\section*{Vacuum polarisation in one-loop scalar QED}

\subsection*{Premises and Feynman rules}

We use $\hbar=c=1$, the metric $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$ and Heaviside--Lorentz charges, so that $\alpha=e^2/4\pi$. A point-like complex scalar field $\phi$ of mass $m>0$ and charge $e$, without self-interaction, couples to the photon field $A_\mu$ through
\begin{equation}
\mathcal L=-\tfrac14F_{\mu\nu}F^{\mu\nu}+(D_\mu\phi)^*D^\mu\phi-m^2\phi^*\phi ,
\end{equation}
where $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$ and $D_\mu=\partial_\mu+ieA_\mu$. We compute the photon self-energy to order $e^2$. Loop integrals are continued to $d=4-2\epsilon$ dimensions, where they are linear and invariant under shifts of the loop momentum. With an arbitrary mass $\lambda$ that keeps $e$ dimensionless, we abbreviate
\begin{equation}
\int_k=\lambda^{2\epsilon}\int\frac{d^dk}{(2\pi)^d},\qquad P_k=k^2-m^2+i0 .
\end{equation}

The scalar propagator is $i/P_k$. Expanding the covariant derivatives gives the interaction
\begin{equation}
\mathcal L_{\rm int}=-ieA_\mu\left(\phi^*\partial^\mu\phi-\phi\,\partial^\mu\phi^*\right)+e^2A_\mu A^\mu\phi^*\phi .
\end{equation}
The first term yields the vertex $-ie(k+k')^\mu$, with $k$ and $k'$ the incoming and outgoing scalar momenta along the flow of charge. The second yields the seagull vertex $2ie^2g^{\mu\nu}$, whose factor 2 counts the ways of attaching two photons. We define $i\Pi^{\mu\nu}(q)$ as the sum of the one-particle-irreducible diagrams with two amputated photon legs of momentum $q$.

\paragraph{Predict.} Which diagrams contribute at order $e^2$, and what signs do their factors of $i$ produce?

\paragraph{Answer.} The bubble joins two one-photon vertices by two propagators and carries $(-ie)^2i^2=e^2$. The seagull closes one propagator on the two-photon vertex and carries $2ie^2\cdot i=-2e^2$. A boson loop brings no extra sign, and both symmetry factors are 1 because the charged line is directed. Hence
\begin{equation}\label{eq:sum}
i\Pi^{\mu\nu}=e^2\int_k\frac{(2k+q)^\mu(2k+q)^\nu}{P_kP_{k+q}}-2e^2g^{\mu\nu}\int_k\frac1{P_k}.
\end{equation}

\subsection*{Transversality}

\paragraph{Predict.} Contract the bubble with $q_\mu$. Does the result vanish by itself?

\paragraph{Answer.} The identity $q\cdot(2k+q)=P_{k+q}-P_k$ cancels one denominator at a time, leaving
\begin{equation}
e^2\int_k(2k+q)^\nu\left(\frac1{P_k}-\frac1{P_{k+q}}\right)=2e^2q^\nu\int_k\frac1{P_k}.
\end{equation}
Here the shift $k\to k-q$ in the second term has turned its numerator into $(2k-q)^\nu$. The contracted seagull is the negative of this remainder, so the sum obeys $q_\mu\Pi^{\mu\nu}=0$. Lorentz covariance makes $\Pi^{\mu\nu}$ a combination of $g^{\mu\nu}$ and $q^\mu q^\nu$, and transversality fixes their ratio:
\begin{equation}\label{eq:def}
\Pi^{\mu\nu}(q)=\left(q^2g^{\mu\nu}-q^\mu q^\nu\right)\Pi(q^2).
\end{equation}
This equation sets our sign convention for $\Pi(q^2)$.

\subsection*{Evaluating the loop}

Multiply the seagull integrand by $P_{k+q}/P_{k+q}$, so that both terms of \eqref{eq:sum} share a denominator. Feynman's parameter formula and completion of the square give
\begin{equation}
\frac1{P_kP_{k+q}}=\int_0^1\frac{dx}{[(1-x)P_k+xP_{k+q}]^2}=\int_0^1\frac{dx}{(\ell^2-\Delta)^2},
\end{equation}
with $\ell=k+xq$ and $\Delta=m^2-x(1-x)q^2-i0$. We first take $q^2<4m^2$, for which $\Delta$ is positive on the whole interval.

In the numerator, $2k+q=2\ell+(1-2x)q$ and $k+q=\ell+(1-x)q$. The denominator depends on $\ell$ through $\ell^2$, so terms odd in $\ell$ integrate to zero and $\ell^\mu\ell^\nu$ may be replaced by $g^{\mu\nu}\ell^2/d$. The numerator becomes
\begin{equation}\label{eq:num}
N^{\mu\nu}=(1-2x)^2q^\mu q^\nu+g^{\mu\nu}\left[\left(\frac4d-2\right)\ell^2+2m^2-2(1-x)^2q^2\right].
\end{equation}

We need the integrals $J_a=\int_\ell(\ell^2)^a/(\ell^2-\Delta)^2$ for $a=0$ and $a=1$. The Wick rotation $\ell^0=i\ell_E^0$ supplies a factor $i$ and turns $\ell^2$ into $-u$, where $u=\ell_E^2$. The angular integral equals $2\pi^{d/2}/\Gamma(d/2)$, and the radial one is Euler's beta integral:
\begin{equation}
\begin{aligned}
J_a&=\frac{i(-1)^a\lambda^{2\epsilon}}{(4\pi)^{d/2}\Gamma(d/2)}\int_0^\infty\frac{u^{d/2+a-1}\,du}{(u+\Delta)^2}\\
&=\frac{i(-1)^a\lambda^{2\epsilon}}{(4\pi)^{d/2}}\,\frac{\Gamma(d/2+a)\,\Gamma(2-a-d/2)}{\Gamma(d/2)}\,\Delta^{d/2+a-2}.
\end{aligned}
\end{equation}
The integral converges for $0<d<4-2a$, and the last expression defines its continuation. Using $\Gamma(z+1)=z\Gamma(z)$, we obtain
\begin{equation}\label{eq:J}
J_0=\frac{i\,\Gamma(\epsilon)}{16\pi^2}\left(\frac{4\pi\lambda^2}{\Delta}\right)^{\epsilon},\qquad J_1=\frac{d}{d-2}\,\Delta\,J_0 .
\end{equation}

\paragraph{Predict.} The quadratic divergence of $J_1$ in four dimensions appears as a pole at $d=2$. Does this pole survive in $\Pi^{\mu\nu}$, and what becomes of the term $2m^2g^{\mu\nu}$ in \eqref{eq:num}?

\paragraph{Answer.} The coefficient $4/d-2=-2(d-2)/d$ cancels the pole, so that $(4/d-2)J_1=-2\Delta J_0$. The mass then drops out of the square bracket, which becomes
\begin{equation}
-2\Delta+2m^2-2(1-x)^2q^2=-q^2\left[(1-2x)^2+(1-2x)\right].
\end{equation}
Under $x\to1-x$ the quantity $\Delta$ is unchanged and $1-2x$ reverses sign, so the term linear in $1-2x$ integrates to zero. What remains is
\begin{equation}
i\Pi^{\mu\nu}=-e^2\left(q^2g^{\mu\nu}-q^\mu q^\nu\right)\int_0^1dx\,(1-2x)^2J_0 ,
\end{equation}
which has the transverse form \eqref{eq:def}. Inserting \eqref{eq:J} gives
\begin{equation}
\Pi(q^2)=-\frac{\alpha}{4\pi}\,\Gamma(\epsilon)\int_0^1dx\,(1-2x)^2\left(\frac{4\pi\lambda^2}{\Delta}\right)^{\epsilon}.
\end{equation}
Now expand with $\Gamma(\epsilon)=1/\epsilon-\gamma_E+O(\epsilon)$, where $\gamma_E$ is Euler's constant:
\begin{equation}\label{eq:bare}
\Pi(q^2)=-\frac{\alpha}{4\pi}\int_0^1dx\,(1-2x)^2\left[\frac1\epsilon-\gamma_E+\ln\frac{4\pi\lambda^2}{\Delta}\right]+O(\epsilon).
\end{equation}

\subsection*{Renormalisation}

\paragraph{Predict.} The pole in \eqref{eq:bare} is independent of $q^2$. Which term of the Lagrangian can absorb it, and which condition fixes the finite part?

\paragraph{Answer.} The counterterm $-\tfrac14\delta_3F_{\mu\nu}F^{\mu\nu}$ has the vertex $-i\delta_3(q^2g^{\mu\nu}-q^\mu q^\nu)$, so it replaces $\Pi$ by $\hat\Pi=\Pi-\delta_3$. Between conserved currents, terms proportional to $q^\mu$ drop out. Each insertion into the Feynman-gauge propagator $-ig_{\mu\nu}/q^2$ then multiplies it by $(iq^2\hat\Pi)(-i/q^2)=\hat\Pi$, and the geometric series sums to
\begin{equation}\label{eq:prop}
\frac{-ig_{\mu\nu}}{q^2\,[1-\hat\Pi(q^2)]}.
\end{equation}
Since $\Pi$ is regular at $q^2=0$, the pole stays there and the photon remains massless. We define $e$ as the charge in Coulomb's law at large distance, which requires $\hat\Pi(0)=0$. With $\int_0^1(1-2x)^2dx=\tfrac13$, this condition gives
\begin{equation}
\delta_3=\Pi(0)=-\frac{\alpha}{12\pi}\left[\frac1\epsilon-\gamma_E+\ln\frac{4\pi\lambda^2}{m^2}\right]+O(\epsilon).
\end{equation}
Both $1/\epsilon$ and $\lambda$ cancel in the difference. The limit $\epsilon\to0$ is the renormalised one-loop vacuum polarisation of a point-like charged scalar:
\begin{equation}\label{eq:main}
\boxed{\;\hat\Pi(q^2)=\Pi(q^2)-\Pi(0)=\frac{\alpha}{4\pi}\int_0^1dx\,(1-2x)^2\ln\left[1-x(1-x)\frac{q^2}{m^2}-i0\right]\;}
\end{equation}
The $-i0$ inherited from the propagators continues the result to $q^2>4m^2$.

\subsection*{Three regimes}

\paragraph{Predict.} How does \eqref{eq:main} behave at small $q^2$, and what multiplies the logarithm at large $-q^2$?

\paragraph{Answer.} For $|q^2|<4m^2$ the power series of the logarithm converges uniformly in $x$. Its first term contains $\int_0^1(1-2x)^2x(1-x)\,dx=\tfrac1{30}$, so
\begin{equation}\label{eq:small}
\hat\Pi(q^2)=-\frac{\alpha\,q^2}{120\pi m^2}+O\!\left(\frac{\alpha q^4}{m^4}\right).
\end{equation}
For spacelike momenta put $Q^2=-q^2>0$ and split the logarithm into $\ln(Q^2/m^2)+\ln[x(1-x)+m^2/Q^2]$. As $Q^2\to\infty$, the second part decreases monotonically to the integrable function $\ln x+\ln(1-x)$, so the limit may be taken under the integral. Each of these two logarithms contributes
\begin{equation}
\int_0^1(1-4x+4x^2)\ln x\,dx=-1+1-\frac49=-\frac49 .
\end{equation}
The first part is multiplied by $\tfrac13$. Up to terms that vanish in the limit,
\begin{equation}
\hat\Pi(q^2)\simeq\frac{\alpha}{12\pi}\left[\ln\frac{-q^2}{m^2}-\frac83\right],\qquad -q^2\gg m^2 .
\end{equation}

\paragraph{Predict.} At which $q^2$ does an imaginary part appear, and with which power of the pair's velocity does it grow?

\paragraph{Answer.} Since $x(1-x)\le\tfrac14$, the argument of the logarithm can become negative once $q^2>4m^2$, the threshold for creating a pair. It is negative for $|1-2x|<\beta$, where $\beta=\sqrt{1-4m^2/q^2}$ is the speed of either particle in the pair's rest frame. On this interval the logarithm has imaginary part $-\pi$, and therefore
\begin{equation}\label{eq:im}
\operatorname{Im}\hat\Pi(q^2)=-\frac{\alpha}{4}\int_{(1-\beta)/2}^{(1+\beta)/2}(1-2x)^2dx=-\frac{\alpha}{12}\,\beta^3 .
\end{equation}
One power of $\beta$ comes from the length of the interval, and two come from the weight $(1-2x)^2$.

The plot below shows the real and imaginary parts of \eqref{eq:main} in units of $\alpha$, which depend only on $q^2/m^2$, together with the linear term \eqref{eq:small}. For spacelike momenta $\hat\Pi$ is real and positive, and it grows more slowly than the linear term as $-q^2$ increases. At $q^2=4m^2$ the imaginary part sets in smoothly as $-\beta^3/12$, while the real part continues to a minimum above the threshold and then rises.

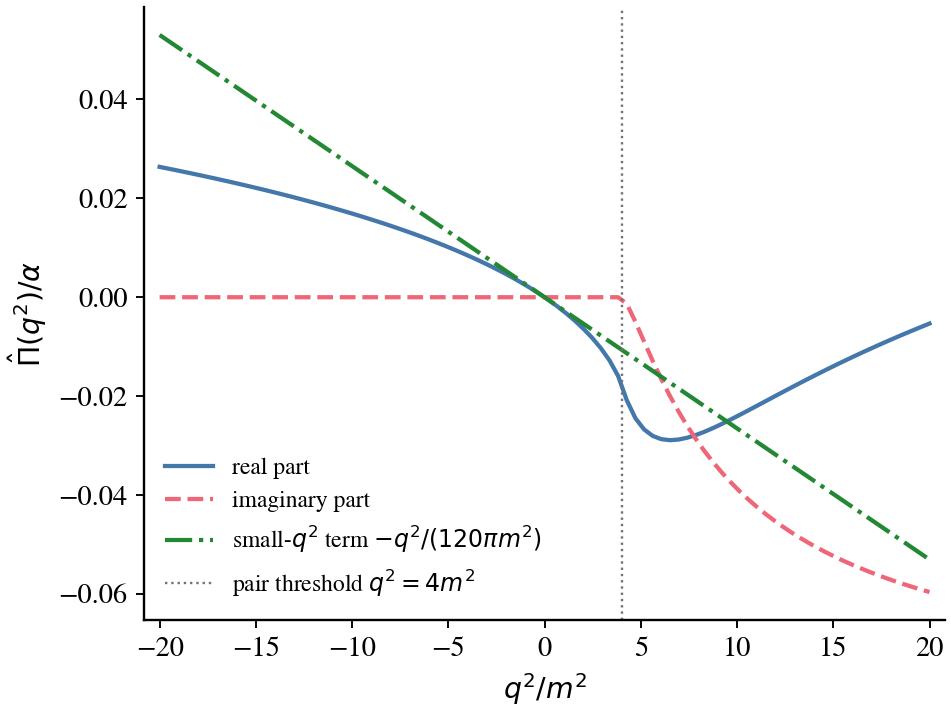

\subsection*{The correction to Coulomb's law}

Let two point charges $+e$ and $-e$ interact by static exchange, $q=(0,\mathbf Q)$. By \eqref{eq:prop} their potential energy in momentum space is $-4\pi\alpha/\{Q^2[1-\hat\Pi(-Q^2)]\}$. To first order in $\hat\Pi$, the loop adds
\begin{equation}\label{eq:dVQ}
\delta\tilde V(Q)=-\frac{4\pi\alpha}{Q^2}\,\hat\Pi(-Q^2).
\end{equation}

\paragraph{Predict.} Does this term strengthen or weaken the attraction, and over what distance does it act?

\paragraph{Answer.} Substitute $v=1-2x$ in \eqref{eq:main} and use the evenness in $v$:
\begin{equation}
\hat\Pi(-Q^2)=\frac{\alpha}{4\pi}\int_0^1dv\,v^2\ln\left[1+\frac{(1-v^2)Q^2}{4m^2}\right].
\end{equation}
Integrate by parts, with $v^3/3$ as the antiderivative of $v^2$. The boundary term vanishes at $v=0$ through $v^3$ and at $v=1$ through the logarithm, leaving
\begin{equation}\label{eq:spec}
\hat\Pi(-Q^2)=\frac{\alpha}{6\pi}\int_0^1dv\,\frac{v^4}{1-v^2}\,\frac{Q^2}{Q^2+M_v^2},\qquad M_v=\frac{2m}{\sqrt{1-v^2}} .
\end{equation}
With $s=M_v^2$ we have $\beta(s)=v$ and $ds/s=2v\,dv/(1-v^2)$, so \eqref{eq:spec} is a dispersion integral over the imaginary part \eqref{eq:im}:
\begin{equation}
\hat\Pi(-Q^2)=-\frac{Q^2}{\pi}\int_{4m^2}^\infty ds\,\frac{\operatorname{Im}\hat\Pi(s)}{s\,(s+Q^2)} .
\end{equation}
The three-dimensional Fourier transform of $1/(Q^2+M^2)$ is $e^{-Mr}/(4\pi r)$. Equations \eqref{eq:dVQ} and \eqref{eq:spec} thus give
\begin{equation}\label{eq:dV}
\delta V(r)=-\frac{\alpha^2}{6\pi}\int_0^1dv\,\frac{v^4}{1-v^2}\,\frac{e^{-M_vr}}{r}.
\end{equation}
The integrand is positive, so the attraction is strengthened. Because $M_v\ge2m$, the correction falls off at least as fast as $e^{-2mr}/r$.

\subsection*{Illustration: a point-like pion loop in muonic hydrogen}

We model muonic hydrogen as a point muon and a point proton obeying the Schr\"odinger equation with reduced mass $m_r=m_\mu m_p/(m_\mu+m_p)$. The loop particle is a charged pion treated as the point-like scalar $\phi$; this one complex field describes both $\pi^+$ and $\pi^-$. We take $\delta V$ in first-order perturbation theory. With $\kappa=\alpha m_r$, the Coulomb densities of the $1S$ and $2S$ states are
\begin{equation}
|\psi_1|^2=\frac{\kappa^3}{\pi}e^{-2\kappa r},\qquad |\psi_2|^2=\frac{\kappa^3}{8\pi}\left(1-\frac{\kappa r}{2}\right)^2e^{-\kappa r}.
\end{equation}

\paragraph{Predict.} For $\kappa\ll m$ the range of $\delta V$ is short compared with the orbit. Which property of the wave function then sets the shift?

\paragraph{Answer.} It is the density at the origin, $\kappa^3/(\pi n^3)$. Inserting the leading term of \eqref{eq:small} into \eqref{eq:dVQ} gives the constant $-\alpha^2/(30m^2)$, whose transform is the contact potential $-\alpha^2\delta^3(\mathbf r)/(30m^2)$. Its expectation value is
\begin{equation}\label{eq:contact}
\Delta E_n^{(0)}=-\frac{\alpha^2\kappa^3}{30\pi n^3m^2}=-\frac{\alpha^5m_r^3}{30\pi n^3m^2}.
\end{equation}

\paragraph{Predict.} Does keeping the finite range of \eqref{eq:dV} increase or reduce the size of this shift?

\paragraph{Answer.} Using $\int_0^\infty r^je^{-br}dr=j!/b^{j+1}$, the expectation value of one Yukawa term is
\begin{equation}
\left\langle\frac{e^{-Mr}}{r}\right\rangle_{nS}=\frac{4\kappa^3}{n^3M^2}\,f_n\!\left(\frac{\kappa}{M}\right),\quad
f_1(y)=\frac1{(1+2y)^2},\quad f_2(y)=\frac{1+y^2/2}{(1+y)^4}.
\end{equation}
Since $(1-v^2)M_v^2=4m^2$, the expectation value of \eqref{eq:dV} becomes
\begin{equation}\label{eq:shift}
\Delta E_n=\Delta E_n^{(0)}\,C_n,\qquad C_n=5\int_0^1dv\,v^4f_n\!\left(\frac{\kappa\sqrt{1-v^2}}{2m}\right).
\end{equation}
For $y>0$ each denominator in $f_n$ exceeds its numerator, so $f_n<1$. The convex functions $(1+2y)^{-2}$ and $(1+y)^{-4}$ lie above their common tangent $1-4y$, so $f_n>1-4y$. With $\int_0^1v^4\sqrt{1-v^2}\,dv=\pi/32$, we find for $n=1,2$
\begin{equation}\label{eq:bound}
1-\frac{5\pi\kappa}{16m}<C_n<1 .
\end{equation}
The finite range therefore reduces the size of the shift, by a fraction smaller than $5\pi\kappa/(16m)$.

For the numbers we assume the round model masses $m=140$ MeV and $m_\mu=106$ MeV, and use the constants $m_p=938.3$ MeV and $1/\alpha=137.036$. Then $m_r=95.2$ MeV and $\kappa=0.695$ MeV, and the fractional reduction allowed by \eqref{eq:bound} is below $0.487$\,\%. Equations \eqref{eq:contact} and \eqref{eq:shift} give the following values.

\begin{center}
\begin{tabular}{cccc}
Level & $\Delta E_n^{(0)}$ ($\mu$eV) & $C_n$ & $\Delta E_n$ ($\mu$eV)\\
\hline
$1S$ & $-9.677$ & $0.995147$ & $-9.631$\\
$2S$ & $-1.210$ & $0.995145$ & $-1.204$
\end{tabular}
\end{center}

In this model the point-like pion loop lowers the $1S$ level by $9.63$ $\mu$eV and the $2S$ level by $1.20$ $\mu$eV.